# Tracer-corrected destruction and removal efficiency: notes in the margin

> **The line.** Krypton is fed at molar flow $q$ into an exhaust stream that carries NF$_3$ to a fuel-fired burner. With NF$_3$ mole fractions $c$ and krypton mole fractions $t$ at the inlet and outlet sampling planes,
> $$\mathrm{DRE}=1-\frac{c_\text{out}}{c_\text{in}}\,\frac{t_\text{in}}{t_\text{out}},$$
> whatever krypton-free and NF$_3$-free fuel, air or purge gas is added between the planes.

## On "destruction and removal efficiency"

The efficiency compares molar flows, not mole fractions. Let $F_\text{in}$ and $F_\text{out}$ be the NF$_3$ flows through the two planes, in moles per time. Then
$$\mathrm{DRE}=1-S,\qquad S=\frac{F_\text{out}}{F_\text{in}},$$
where $S$ is the surviving fraction. By-products do not enter this definition: a fluorine-containing gas formed in the flame needs its own emission entry.

## On "krypton is fed"

The feed point lies upstream of *both* sampling planes, and the krypton is mixed with the exhaust before the first one. If it were fed between the planes, $t_\text{in}$ would be zero and the formula would return $\mathrm{DRE}=1$ for every $c_\text{out}$.

## First derivation: molar balances

Let $Q_\text{in}$ and $Q_\text{out}$ be the total molar flows through the planes. They differ because gas is added and because reactions change the number of moles. Neither has to be known.

**Step 1.** A mole fraction is a component flow divided by the total flow, so
$$F_\text{in}=c_\text{in}Q_\text{in},\qquad F_\text{out}=c_\text{out}Q_\text{out}.$$

**Step 2.** Insert these in the definition:
$$S=\frac{c_\text{out}}{c_\text{in}}\,\frac{Q_\text{out}}{Q_\text{in}}.$$

**Step 3.** In steady state the krypton held between the planes is constant. Krypton neither reacts nor is absorbed, and none enters between the planes. The same flow $q$ therefore crosses both:
$$t_\text{in}Q_\text{in}=q=t_\text{out}Q_\text{out}.$$

**Step 4.** Division gives the unknown flow ratio,
$$\frac{Q_\text{out}}{Q_\text{in}}=\frac{t_\text{in}}{t_\text{out}}.$$

**Step 5.** Put this in step 2 and subtract from one:
$$\mathrm{DRE}=1-\frac{c_\text{out}}{c_\text{in}}\,\frac{t_\text{in}}{t_\text{out}}.$$

The value of $q$ has cancelled. It must be steady, but it need not be known for the DRE.

## Second derivation: the odds of a surviving particle

This route follows particles and uses no total flow. Take as cohort all NF$_3$ molecules and krypton atoms that cross the inlet plane during a chosen feed period. Draw one member at random. Let $N$ mean "it is NF$_3$", $K$ "it is krypton", and $E$ "it leaves intact through the outlet plane".

**Step 1.** The inlet sample represents the cohort, so the odds before treatment are
$$\frac{P(N)}{P(K)}=\frac{c_\text{in}}{t_\text{in}}.$$
Carrier gas is not in the cohort and drops out.

**Step 2.** Every krypton atom leaves intact, and a fraction $S$ of the NF$_3$ molecules does:
$$P(E\mid K)=1,\qquad P(E\mid N)=S.$$
Here $S$ is an average over the cohort. Molecules may take different paths and have different chances of survival.

**Step 3.** Bayes' theorem, written for odds, gives
$$\frac{P(N\mid E)}{P(K\mid E)}=\frac{P(E\mid N)}{P(E\mid K)}\,\frac{P(N)}{P(K)}=S\,\frac{c_\text{in}}{t_\text{in}}.$$

**Step 4.** Added gas brings neither NF$_3$ nor krypton. All particles of these two kinds at the outlet therefore belong to the cohort, and a sample that represents its survivors has
$$\frac{P(N\mid E)}{P(K\mid E)}=\frac{c_\text{out}}{t_\text{out}}.$$

**Step 5.** Equate the two expressions and solve for $S$:
$$S=\frac{c_\text{out}}{t_\text{out}}\,\frac{t_\text{in}}{c_\text{in}},\qquad \mathrm{DRE}=1-S.$$

This is the stated result. Dilution changes how often a cohort member is found in a sample, but not the odds between its two kinds.

## What each route assumes

| Premise | Molar balances | Odds |
|---|---|---|
| Krypton does not react and is not absorbed | yes | yes |
| No krypton enters between the planes | yes | yes |
| Samples represent the gas crossing each plane | yes | yes, for the ratio $c/t$ |
| Steady state | yes | no, if the samples cover the whole cohort |
| No NF$_3$ enters between the planes | no, if $S$ means the net flow ratio | yes |

The fourth row needs a reading rule. For a feed of finite duration, both samples are collected in proportion to the total molar flow until the cohort has left. The mole fractions of the collected samples then give the particle ratios of steps 1 and 4.

The fifth row shows a difference in meaning. If NF$_3$ enters between the planes, the balances still give $F_\text{out}/F_\text{in}$, but this is no longer the survival probability of the molecules that entered at the inlet.

## On "whatever gas is added": a worked burner

Consider a model burner. The inlet stream carries 0.002 mol/s of NF$_3$, 0.0479 mol/s of nitrogen and 0.0001 mol/s of krypton. Between the planes it receives 0.01 mol/s of methane, 0.03 mol/s of oxygen and 0.12 mol/s of nitrogen. The model assumes complete combustion and one destruction reaction:
$$\mathrm{CH_4+2\,O_2\to CO_2+2\,H_2O},$$
$$\mathrm{2\,NF_3+3\,H_2O\to N_2+\tfrac32\,O_2+6\,HF}.$$

The first reaction leaves the number of moles unchanged. The second turns 5 moles into $17/2$, a gain of $7/4$ mole per mole of NF$_3$ destroyed. With $A$ the total added flow,
$$Q_\text{out}=Q_\text{in}+A+\tfrac74(1-S)F_\text{in}.$$

For the survival, treat the flame zone as perfectly stirred. Its assumed mean residence time is $\tau=$ 0.4 s, and each NF$_3$ molecule has an assumed loss rate $k=$ 80 s$^{-1}$. In steady state the NF$_3$ content $n$ of the zone obeys
$$F_\text{in}=\frac n\tau+kn,\qquad S=\frac{n/\tau}{F_\text{in}}=\frac1{1+k\tau}.$$

The particle view gives the same number. A constant exit rate $1/\tau$ means that residence times $\theta$ have the density $e^{-\theta/\tau}/\tau$, and a molecule survives a stay $\theta$ with probability $e^{-k\theta}$:
$$S=\int_0^\infty\frac{e^{-\theta/\tau}}{\tau}\,e^{-k\theta}\,d\theta=\frac1{1+k\tau}.$$

The resulting model readings are:

| Sample | $c$ | $t$ | $c/t$ |
|---|---|---|---|
| Inlet | 0.0400 | 0.00200 | 20 |
| Outlet, undried | 2.84 × 10⁻⁴ | 4.69 × 10⁻⁴ | 0.606 |
| Outlet, freed of H$_2$O and HF | 3.18 × 10⁻⁴ | 5.25 × 10⁻⁴ | 0.606 |

The tracer formula returns 96.97 %, which is the destruction built into the model. The uncorrected expression $1-c_\text{out}/c_\text{in}$ returns 99.29 %. It counts dilution as destruction, because
$$\frac{c_\text{out}}{c_\text{in}}=S\,\frac{Q_\text{in}}{Q_\text{out}}$$
and here $Q_\text{out}/Q_\text{in}=$ 4.27.

The DRE, from the tracer formula and from the uncorrected expression, is plotted against the flow of nitrogen added between the planes, with all other feeds, $k=$ 80 s$^{-1}$ and $\tau=$ 0.4 s held fixed. The tracer result stays at 96.97 %, while the uncorrected value lies above it and climbs as nitrogen is added, although the destruction is unchanged.

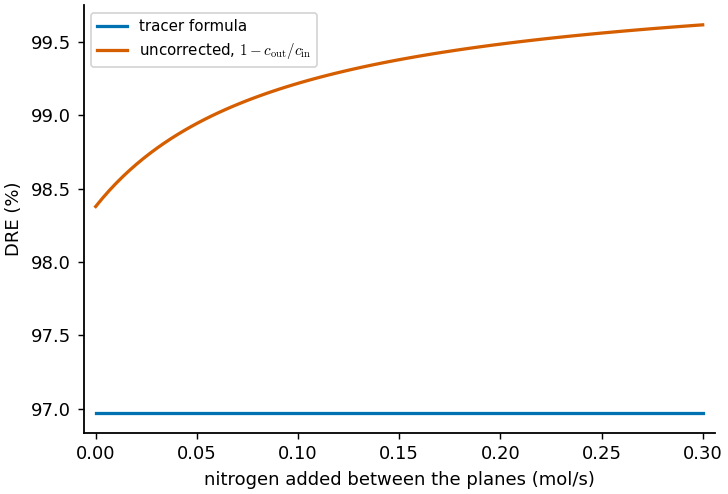

## On "mole fractions": wet or dry?

Suppose sample conditioning removes a fraction $w$ of the moles, but neither NF$_3$ nor krypton. Both mole fractions rise by the factor $1/(1-w)$, and their ratio stays. The last two rows of the table show this. The inlet and outlet samples may even be conditioned differently.

What must agree is the basis of $c$ and $t$ *at the same plane*. Combining a dried $c_\text{out}$ with an undried $t_\text{out}$ multiplies the apparent $S$ by $1/(1-w)$. In the model burner the DRE would then read 96.61 %, which is too low.

A constant calibration factor cancels in a similar way. If the krypton analyser reads $\kappa$ times the true value at both planes, $t_\text{in}/t_\text{out}$ is unchanged. The same holds for the NF$_3$ analyser and $c_\text{out}/c_\text{in}$.

## On "krypton-free"

Let the added gas carry a krypton flow $g$, already counted in $A$. The outlet krypton flow is then $q+g$, and the uncorrected reading $t_\text{on}=(q+g)/Q_\text{out}$ gives
$$S_\text{app}=S\,\frac{q}{q+g}.$$
The apparent survival is too small and the DRE too high. With an assumed $g/q=$ 0.1, the model burner would be credited with 97.25 %.

A second reading repairs this. Stop the tracer feed and leave all other flows and the reactions unchanged. The outlet fraction is now
$$t_\text{off}=\frac{g}{Q_\text{out}-q}.$$
Write $y=q/Q_\text{out}$ for the fraction due to the fed tracer alone. Since $g/Q_\text{out}=t_\text{off}(1-y)$,
$$t_\text{on}=y+t_\text{off}(1-y)\quad\Rightarrow\quad y=\frac{t_\text{on}-t_\text{off}}{1-t_\text{off}}.$$
Use $y$ in place of $t_\text{out}$. This assumes that the fed tracer is the sole krypton source at the inlet plane, so that $t_\text{in}=q/Q_\text{in}$.

## On "steady"

Start the NF$_3$ and krypton feeds together at time $\theta=0$, with the stirred zone free of both and with constant $\tau$ and $k$. The contents obey
$$\dot n_K=q-\frac{n_K}{\tau},\qquad \dot n=F_\text{in}-\frac{1+k\tau}{\tau}\,n.$$
With zero initial values the solutions are
$$n_K=q\tau\left(1-e^{-\theta/\tau}\right),\qquad n=\frac{F_\text{in}\tau}{1+k\tau}\left(1-e^{-(1+k\tau)\theta/\tau}\right).$$
The gas leaving the zone has $c_\text{out}/t_\text{out}=n/n_K$, while $c_\text{in}/t_\text{in}=F_\text{in}/q$. With instantaneous readings the formula therefore yields
$$S_\text{app}(\theta)=\frac1{1+k\tau}\;\frac{1-e^{-(1+k\tau)\theta/\tau}}{1-e^{-\theta/\tau}}.$$

For $\theta\to0$ this tends to 1, so the first gas to leave shows no destruction. For $\theta\to\infty$ it tends to $S$. In between it exceeds $S$, since the exponential in the numerator decays faster. After one residence time the model burner reads 95.21 % instead of 96.97 %.

## On emission accounting

The inventory needs the surviving flow itself. From $F_\text{out}=c_\text{out}Q_\text{out}$ and $Q_\text{out}=q/t_\text{out}$,
$$F_\text{out}=q\,\frac{c_\text{out}}{t_\text{out}}.$$
Here $q$ does matter: a relative error in $q$ passes in full to the emission. The model burner emits 6.06 × 10⁻⁵ mol/s of NF$_3$, which at a molecular mass of 71.0 amu is 0.00430 g/s.

Now let a fraction $\lambda$ of the mixed gas leak out between the flame zone and the outlet plane. Then $P(E\mid K)=1-\lambda$ and $P(E\mid N)=S(1-\lambda)$, with $S$ the survival in the flame zone. The factor $1-\lambda$ cancels in the odds, so the formula still gives the destruction in the flame. Accordingly, $q\,c_\text{out}/t_\text{out}$ is the sum of the NF$_3$ in the duct and the NF$_3$ in the leak. The tracer ratio does not reveal the leak, but it keeps the leaked gas from being booked as destroyed.